\section{Peak lateral field in source-side injection: a two-mode model}

A split-gate MONOS cell has a select gate over $x<0$ and a memory gate over $x>0$, with a gap of zero width at $x=0$. Electrons travel towards $+x$, from the select channel to the memory channel. One evanescent mode under each gate suffices to find the peak field.

\subsection*{Premises and equation}

The surface potential $\psi(x)$ and the gate voltages $V_i$ are measured from the neutral body; $i=1$ is the select side and $i=2$ the memory side. The controlled layer has one depth $X$, permittivity $\varepsilon_s$ and acceptor density $N$ on both sides. The lateral field is uniform over this depth, and no flux leaves through the bottom. Each gate stack has capacitance per area $C_i=\varepsilon_{\rm ox}/t_i$, where $t_i$ is its equivalent oxide thickness, and flat-band voltage $V_{Fi}$, which includes stored charge. The mobile electron charge per area has uniform magnitude $Q_i$ under each gate. Gauss's law for a slice of the layer then gives
\begin{equation}
\ell_i^2\psi''=\psi-\psi_i,\qquad
\ell_i^2=\frac{\varepsilon_s X}{C_i},\qquad
\psi_i=V_i-V_{Fi}-\frac{qNX+Q_i}{C_i}.
\label{eq:q2d}
\end{equation}
Here $q>0$ is the elementary charge. Both gates extend far enough for $\psi$ to reach $\psi_i$ away from the gap. Let $\Delta V=\psi_2-\psi_1>0$.

\subsection*{Closed solution}

The bounded solutions are
\begin{equation}
\psi=\begin{cases}
\psi_1+A\,e^{x/\ell_1}, & x<0,\\
\psi_2-B\,e^{-x/\ell_2}, & x>0.
\end{cases}
\end{equation}
With no concentrated charge at the gap, $\psi$ and $\psi'$ are continuous there, so $A+B=\Delta V$ and $A/\ell_1=B/\ell_2$. Hence
\begin{equation}
A=\frac{\ell_1\Delta V}{L},\qquad B=\frac{\ell_2\Delta V}{L},\qquad
E_m=\psi'(0)=\frac{\Delta V}{L},\qquad L=\ell_1+\ell_2.
\label{eq:peak}
\end{equation}
The field magnitude is $E_m e^{-|x|/\ell_i}$, so its maximum lies at the gap.

A gap of width $g$ with neither net charge nor gate flux has $\psi''=0$. It adds a drop $E_mg$, and the peak becomes $\Delta V/(L+g)$. Equation~\eqref{eq:peak} is therefore the limit $g\ll L$.

\subsection*{Injection efficiency}

Let the select gate fix the channel current, and let injection require an electron to gain energy $q\phi_b$ from rest without a collision. With a constant mean free path $\lambda$, a path of length $d$ is collision-free with probability $e^{-d/\lambda}$. The efficiency is taken as $cP$, where $c$ is independent of $\Delta V$ and $P$ is this probability for the shortest sufficient path.

The field falls away from the gap on both sides, so the shortest path contains $x=0$. For a path from $-a$ to $b$, the potential gain is
\begin{equation}
A\left(1-e^{-a/\ell_1}\right)+B\left(1-e^{-b/\ell_2}\right).
\end{equation}
This function is concave. At fixed $a+b$ it is greatest when the end fields are equal, that is, when $a/\ell_1=b/\ell_2=s$. The gain is then $\Delta V(1-e^{-s})$. Setting it equal to $\phi_b<\Delta V$ gives
\begin{equation}
d=-L\ln\!\left(1-\frac{\phi_b}{\Delta V}\right),\qquad
P=\left(1-\frac{\phi_b}{\Delta V}\right)^{L/\lambda}.
\label{eq:exact}
\end{equation}

The general peak-field statement replaces the field along the path by $E_m$:
\begin{equation}
P_0=\exp\!\left(-\frac{\phi_b}{\lambda E_m}\right)
=\exp\!\left(-\frac{\phi_bL}{\lambda\Delta V}\right).
\label{eq:general}
\end{equation}
Since $-\ln(1-u)>u$ for $0<u<1$, $P<P_0$. If $L\to\infty$ at fixed $E_m$, then $\phi_b/\Delta V\to0$ and $d\to\phi_b/E_m$, so $P\to P_0$.

\subsection*{Numbers for a model cell}

The memory gate is at 10 V. All other parameters are assumed: relative permittivities 12 for the semiconductor and 4 for the oxide, $X=$ 30 nm, $t_1=$ 3 nm, $t_2=$ 15 nm, $N=$ 10¹⁸ cm$^{-3}$, $V_{F2}=$ 0 V, $\psi_1=$ 1 V, $\phi_b=$ 3.2 V and $\lambda=$ 8 nm. They give $\ell_1=$ 16.4 nm and $\ell_2=$ 36.7 nm. Two assumed steps $\Delta V$ yield:

\begin{center}
\begin{tabular}{ccccc}
$\Delta V$ (V) & $E_m$ (V/nm) & $d$ (nm) & $P$ & $P_0$\\ \hline
4.5 & 0.0846 & 66.0 & 2.60 × 10⁻⁴ & 0.00886\\
6 & 0.113 & 40.5 & 0.00631 & 0.0289
\end{tabular}
\end{center}

The peak-field expression exceeds the path result by a factor of 34.0 at the smaller step and 4.58 at the larger one. The field formula \eqref{eq:peak} is the same in both calculations; the difference comes from the decay of the field along the path.

The collision-free probability is plotted against the step $\Delta V$ for both expressions, with $L=$ 53.2 nm, $\phi_b=$ 3.2 V and $\lambda=$ 8 nm held fixed. As $\Delta V$ is lowered towards $\phi_b$, the path result $P$ drops much more steeply than $P_0$; towards larger steps the two curves draw together.

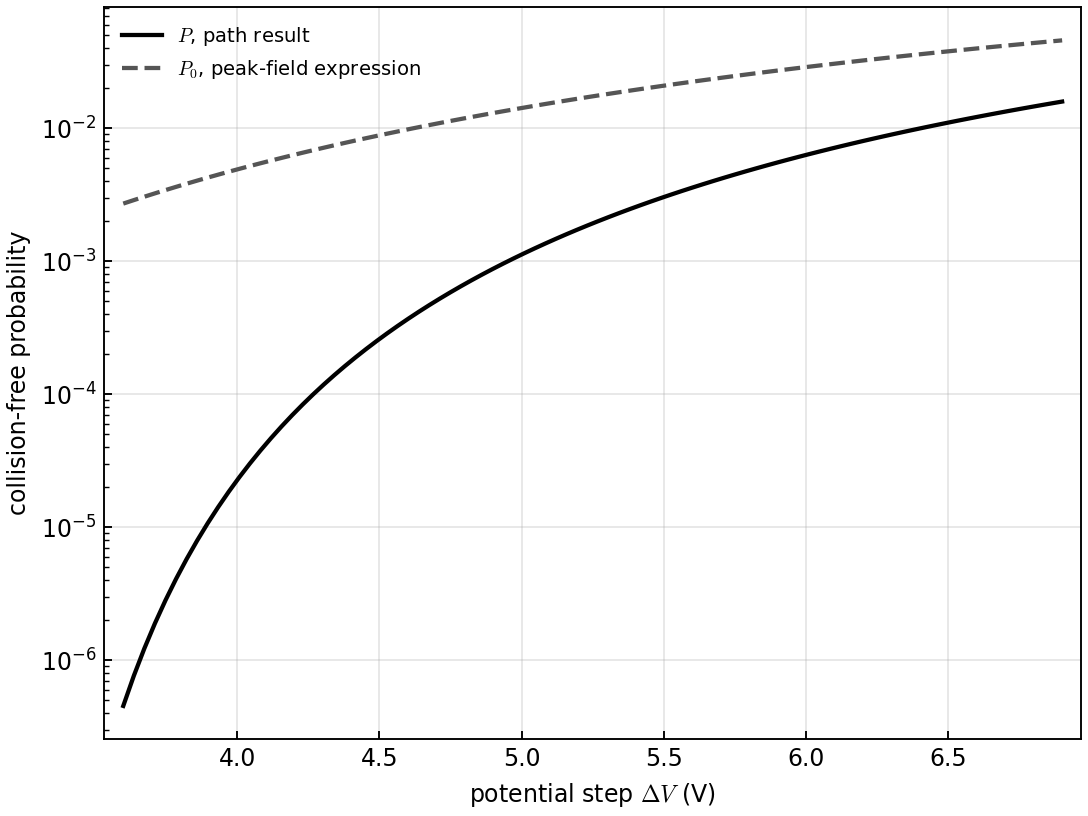

By \eqref{eq:q2d}, the smaller step requires an electron sheet density $Q_2/q=$ 3.63 × 10¹² cm$^{-2}$ under the memory gate. At $x=0^+$ the oxide field is
\begin{equation}
E_{\rm ox}=\frac{V_2-V_{F2}-\psi(0)}{t_2},
\end{equation}
which equals 0.507 V/nm for this step. It points from the gate to the channel and therefore pulls electrons towards the gate. For both steps $\psi<\psi_2<V_2-V_{F2}$ throughout the memory side, so the attraction persists to the end of the injection path.